# Thermal-relaxation ceiling of the Boersch effect: solution key

## Question (25 marks)

A flat LaB$_6$ cathode at temperature $T_c$ = 1800 K emits electrons that a uniform axial field accelerates through $V$ = 50 kV. The beam then drifts with uniform density and constant cross-section, and Coulomb collisions between its electrons share their random kinetic energy among the three directions of motion. The resulting change of the energy spread is the thermal-relaxation part of the Boersch effect.

Show by two different methods that complete sharing gives the rms energy spread

$$\sigma_E=\sqrt{\frac{2eV\,k\,(2T_\perp+T_\parallel)}{3}},\qquad kT_\parallel=\frac{(kT_c)^2}{2eV}.$$

State what each method assumes, and evaluate the result.

## Conventions and common premises

The beam runs along $z$; $e$ and $V$ are positive, $m$ is the electron mass and $k$ is Boltzmann's constant. Temperatures are measures of velocity variance:

$$kT_\parallel=m\,\mathrm{Var}(v_z),\qquad kT_\perp=m\langle v_x^2\rangle=m\langle v_y^2\rangle,\qquad \langle v_x\rangle=\langle v_y\rangle=0 .$$

The spread $\sigma_E$ is the standard deviation of the kinetic energy of one electron in the laboratory. The mechanics is non-relativistic until the evaluation.

The emitted flux is Maxwellian: the number of electrons leaving with axial velocity $v_z>0$ is proportional to $v_z\exp(-mv_z^2/2kT_c)\,dv_z$. With $\varepsilon=mv_z^2/2$ and $d\varepsilon=mv_z\,dv_z$, the axial emission energy has the density

$$\frac{1}{kT_c}e^{-\varepsilon/kT_c},\qquad \langle\varepsilon\rangle=kT_c,\qquad \mathrm{Var}(\varepsilon)=(kT_c)^2 .$$

Averages count each emitted electron once. The small parameter is $\tau=kT_c/eV$, and $kT_\perp/eV$ is small as well. The result is the leading term in both. Counting electrons per unit length of beam would add a weight $1/v_z$. Its relative variation is of order $\tau$, so the leading term stays the same.

## First derivation: collisions in the beam frame (9 marks)

**Step 1. Longitudinal cooling (3 marks).** Energy conservation along the axis gives $mv_z^2/2=eV+\varepsilon$. Let $v_a=\sqrt{2eV/m}$. Expansion of the square root gives

$$v_z=v_a\sqrt{1+\frac{\varepsilon}{eV}}=v_a+\frac{\varepsilon}{mv_a}+\dots$$

The constant $v_a$ has no variance, so to leading order

$$kT_\parallel=m\,\frac{\mathrm{Var}(\varepsilon)}{m^2v_a^2}=\frac{(kT_c)^2}{mv_a^2}=\frac{(kT_c)^2}{2eV}.$$

The axial force leaves $v_x$ and $v_y$ unchanged, so $T_\perp$ keeps its value during acceleration.

**Step 2. One round of collisions (3 marks).** Let $v_0=\langle v_z\rangle$ and let $\mathbf u$ be the velocity in the frame that moves with $v_0$. The mean kinetic energy per electron in this frame is

$$\frac m2\langle u^2\rangle=kT_\perp+\frac12kT_\parallel=\frac32kT_f,\qquad T_f=\frac{2T_\perp+T_\parallel}{3}.$$

At this point $T_f$ is an abbreviation for a conserved quantity.

The model of a round pairs all electrons at random. The partners are uncorrelated, and each collision turns their relative velocity into a random direction. For a pair, define

$$\mathbf G=\tfrac12(\mathbf u_1+\mathbf u_2),\qquad \mathbf g=\mathbf u_1-\mathbf u_2 .$$

Momentum conservation fixes $\mathbf G$, and energy conservation fixes $g=|\mathbf g|$. Before the collision,

$$u_{1z}^2+u_{2z}^2=2G_z^2+\tfrac12g_z^2 .$$

A random direction has $\langle\cos^2\theta\rangle=1/3$, so the average after the collision is $2G_z^2+g^2/6$. For uncorrelated partners,

$$\langle g_z^2\rangle=\frac{2kT_\parallel}{m},\qquad \langle g^2\rangle=\frac{2k(2T_\perp+T_\parallel)}{m}=\frac{6kT_f}{m}.$$

The mean change for the pair is therefore

$$\frac{\langle g^2\rangle}{6}-\frac{\langle g_z^2\rangle}{2}=\frac{k}{m}(T_f-T_\parallel).$$

Each electron receives half of it, so one round takes $T_\parallel$ to $T_\parallel+\tfrac12(T_f-T_\parallel)$. The distance from $T_f$ halves. After $n$ rounds

$$T_\parallel^{(n)}=T_f-\frac{T_f-T_\parallel}{2^n}.$$

The limit is $T_f$, and the conserved energy then gives the transverse directions the same temperature. If $T_\parallel<T_\perp$ at the start, then $T_\parallel<T_f$, and the longitudinal temperature rises to $T_f$ without passing it. In this sense $T_f$ sets a ceiling.

**Step 3. Return to the laboratory (3 marks).** The laboratory energy of an electron is

$$E=\frac m2v_0^2+mv_0u_z+\frac m2u^2 .$$

After complete sharing the distribution of $\mathbf u$ is isotropic, so $\langle u_zu^2\rangle=0$ and

$$\mathrm{Var}(E)=m^2v_0^2\langle u_z^2\rangle+\mathrm{Var}\!\left(\frac m2u^2\right)=mv_0^2\,kT_f+\mathrm{Var}\!\left(\frac m2u^2\right).$$

With a fourth velocity moment of order $(kT_f/m)^2$, the last term is of order $(kT_f)^2$. It is smaller than the first by a factor of order $kT_f/eV$. Since $v_0=v_a$ to leading order,

$$\sigma_E^2=mv_a^2\,kT_f=\frac{2eV\,k(2T_\perp+T_\parallel)}{3}.$$

## Second derivation: maximum entropy in the laboratory frame (9 marks)

This route follows no collision and changes no frame. It computes the conserved averages of the accelerated beam, finds the distribution of greatest entropy with these averages, and reads the energy variance from its partition function.

**Step 1. The conserved averages (3 marks).** Per electron, the mean energy after acceleration is

$$\langle E\rangle=eV+kT_c+kT_\perp .$$

The axial momentum is $p_z=\sqrt{2m(eV+\varepsilon)}$. With $x=\varepsilon/kT_c$ its mean is

$$P=mv_aJ,\qquad v_a=\sqrt{\frac{2eV}{m}},\qquad J=\int_0^\infty\sqrt{1+\tau x}\;e^{-x}\,dx .$$

Taylor's theorem gives $\sqrt{1+y}=1+y/2-y^2/8+r$ with $0\le r\le y^3/16$ for $y\ge0$. Since $\langle x\rangle=1$, $\langle x^2\rangle=2$ and $\langle x^3\rangle=6$,

$$J=1+\frac\tau2-\frac{\tau^2}{4}+O(\tau^3),\qquad J^2=1+\tau-\frac{\tau^2}{4}+O(\tau^3).$$

The energy that does not belong to the mean motion is

$$W=\langle E\rangle-\frac{P^2}{2m}=eV+kT_c+kT_\perp-eV\,J^2 .$$

The terms $eV$ and $eV\tau=kT_c$ cancel. To leading order in $\tau$ for the longitudinal part,

$$W=kT_\perp+\frac{(kT_c)^2}{4eV}.$$

The longitudinal part also equals $\frac{\mathrm{Var}(p_z)}{2m}=\frac12kT_\parallel$ by definition. Comparison gives $kT_\parallel=\frac{(kT_c)^2}{2eV}$, here from the deficit of the mean momentum.

**Step 2. The distribution of greatest entropy (3 marks).** Let $f(\mathbf p)$ be the normalised momentum distribution. The functional $-\int f\ln f\,d^3p$ is to be greatest at fixed normalisation, $\langle E\rangle$ and $\langle p_z\rangle$, with zero mean transverse momentum. With multipliers $\alpha$, $\beta$ and $\lambda$, stationarity requires

$$-\ln f-1-\alpha-\beta E+\lambda p_z=0,\qquad f=\frac1Z\,e^{-\beta E+\lambda p_z},\qquad E=\frac{p^2}{2m}.$$

The entropy is strictly concave in $f$ and the constraints are linear, so this stationary point is the maximum. Completing the square in $p_z$ gives

$$Z=\int e^{-\beta\frac{p^2}{2m}+\lambda p_z}\,d^3p=\left(\frac{2\pi m}{\beta}\right)^{3/2}\exp\!\left(\frac{m\lambda^2}{2\beta}\right).$$

The derivatives of $\ln Z$ are the required averages:

$$\langle p_z\rangle=\frac{\partial\ln Z}{\partial\lambda}=\frac{m\lambda}{\beta},\qquad
\langle E\rangle=-\frac{\partial\ln Z}{\partial\beta}=\frac{3}{2\beta}+\frac{m\lambda^2}{2\beta^2}.$$

Setting $\langle p_z\rangle=P$ gives $\lambda=\beta P/m$. The second average becomes $\langle E\rangle=\frac{3}{2\beta}+\frac{P^2}{2m}$, and therefore

$$\frac1\beta=\frac23W=\frac{k(2T_\perp+T_\parallel)}{3}.$$

**Step 3. The energy variance (3 marks).** A second derivative gives

$$\mathrm{Var}(E)=\frac{\partial^2\ln Z}{\partial\beta^2}=\frac{3}{2\beta^2}+\frac{m\lambda^2}{\beta^3}=\frac{P^2}{m}\frac1\beta+\frac{3}{2\beta^2}.$$

Here $P^2/m=mv_a^2J^2$, which is $mv_a^2$ to leading order. The ratio of the second term to the first is then $3/(4\beta eV)$, which vanishes in the limit of small thermal energy. What remains is

$$\sigma_E=\sqrt{\frac{2eV}{\beta}}=\sqrt{\frac{2eV\,k(2T_\perp+T_\parallel)}{3}}.$$

**Check for both routes.** Inserting $eV\,kT_\parallel=\tfrac12(kT_c)^2$ gives

$$\sigma_E^2=\frac43\,eV\,kT_\perp+\frac13(kT_c)^2 .$$

For $T_\perp=T_\parallel$ this returns $\sigma_E=kT_c$, the spread before sharing, as it must when there is nothing to share. For $T_\perp=0$ it gives $kT_c/\sqrt3$: the longitudinal motion then gives energy away, and the spread falls.

## What each route assumes (3 marks)

Both routes assume Maxwellian emission, a purely axial accelerating force, a drift without external forces, and conservation of the total momentum and total kinetic energy of the electrons. The last premise excludes a net exchange between kinetic energy and the potential energy of the electrons' mutual repulsion.

| | First derivation | Second derivation |
|---|---|---|
| Path to the final state | Random uncorrelated pairs, with isotropic scattering in each round | None specified |
| Final state | Isotropic, with a fourth velocity moment of order $(kT_f/m)^2$ | Greatest entropy at the given mean energy and momentum, without correlations between electrons |
| Shape of the final distribution | Not needed beyond these conditions | Derived: a drifting Maxwellian |
| What it adds | A monotonic approach to $T_f$, hence a ceiling when $T_\parallel<T_\perp$ | The value $3/(2\beta^2)$ of the term $\mathrm{Var}(mu^2/2)$, which the first derivation gives by its order |

The ceiling refers to this relaxation. It is no bound from energy conservation alone: if all the random energy went into the longitudinal direction, $T_\parallel$ would become $3T_f$ and the spread would be $\sqrt3\,\sigma_E$.

## Evaluation (4 marks)

The emitted transverse velocities are Maxwellian at $T_c$, and neither the axial field nor the drift at constant cross-section changes them before the collisions. Hence $T_\perp=T_c$.

| Quantity | Value |
|---|---|
| $\tau=kT_c/eV$ | 3.10 × 10⁻⁶ |
| Energy spread before sharing, axial part, $kT_c$ | 0.155 eV |
| $T_\parallel$ after acceleration | 0.00279 K |
| $T_f$ after complete sharing | 1200 K |
| $\sigma_E$, non-relativistic | 101.7 eV |

The initial $T_\parallel$ lies below $T_\perp$, so the spread rises towards its ceiling. The final spread is 656 times the axial spread before sharing. This factor is $\sqrt{T_f/T_\parallel}$, because $\sigma_E^2=mv_a^2\,kT_f$ after sharing and $(kT_c)^2=mv_a^2\,kT_\parallel$ before it.

For $T_\perp=T_c$ the longitudinal term contributes the fraction $T_\parallel/2T_\perp=\tau/4$ relative to the transverse term. This is of the same order as the corrections dropped in the derivations, so at leading order the ceiling is $\sqrt{4eV\,kT_c/3}$.

**Relativistic beam.** Let $\gamma=1+eV/mc^2$, where $c$ is the speed of light, and let $\mathbf q$ be the electron momentum in the beam frame. Transverse momentum is the same in both frames, so $T_\perp$ is unchanged. Emission leaves energy deviations of order $kT_c$, which correspond to $q_z$ of order $kT_c/\gamma v_0$. The initial $T_\parallel$ is then again smaller than $T_c$ by a factor of order $\tau$, and $T_f=2T_c/3$ at leading order.

The Lorentz transformation gives $E=\gamma(E'+v_0q_z)$, where $E'$ is the energy in the beam frame. To first order in $\mathbf q$ the deviation is $\gamma v_0q_z$. With $\langle q_z^2\rangle=mkT_f$,

$$\sigma_E^2=\gamma^2v_0^2\,m\,kT_f=(\gamma^2-1)mc^2\,kT_f=mv_a^2\left(1+\frac{eV}{2mc^2}\right)kT_f .$$

At 50 kV the relativistic factor raises the spread by 2.42 percent. The thermal-relaxation ceiling of this beam is

$$\sigma_E=\sqrt{\frac{4eV\,kT_c}{3}\left(1+\frac{eV}{2mc^2}\right)},$$

which equals **104.1 eV** rms.

The plot below shows the spread after complete sharing against the accelerating voltage, with and without the relativistic factor, for $T_\perp=T_c$ = 1800 K. Both curves rise ever more slowly with $V$. They nearly coincide at low voltage, and the relativistic one pulls away upwards as $V$ increases.

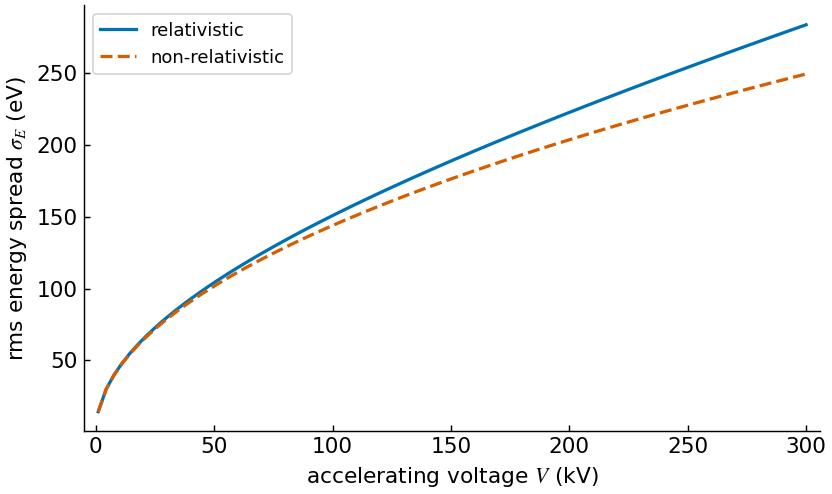

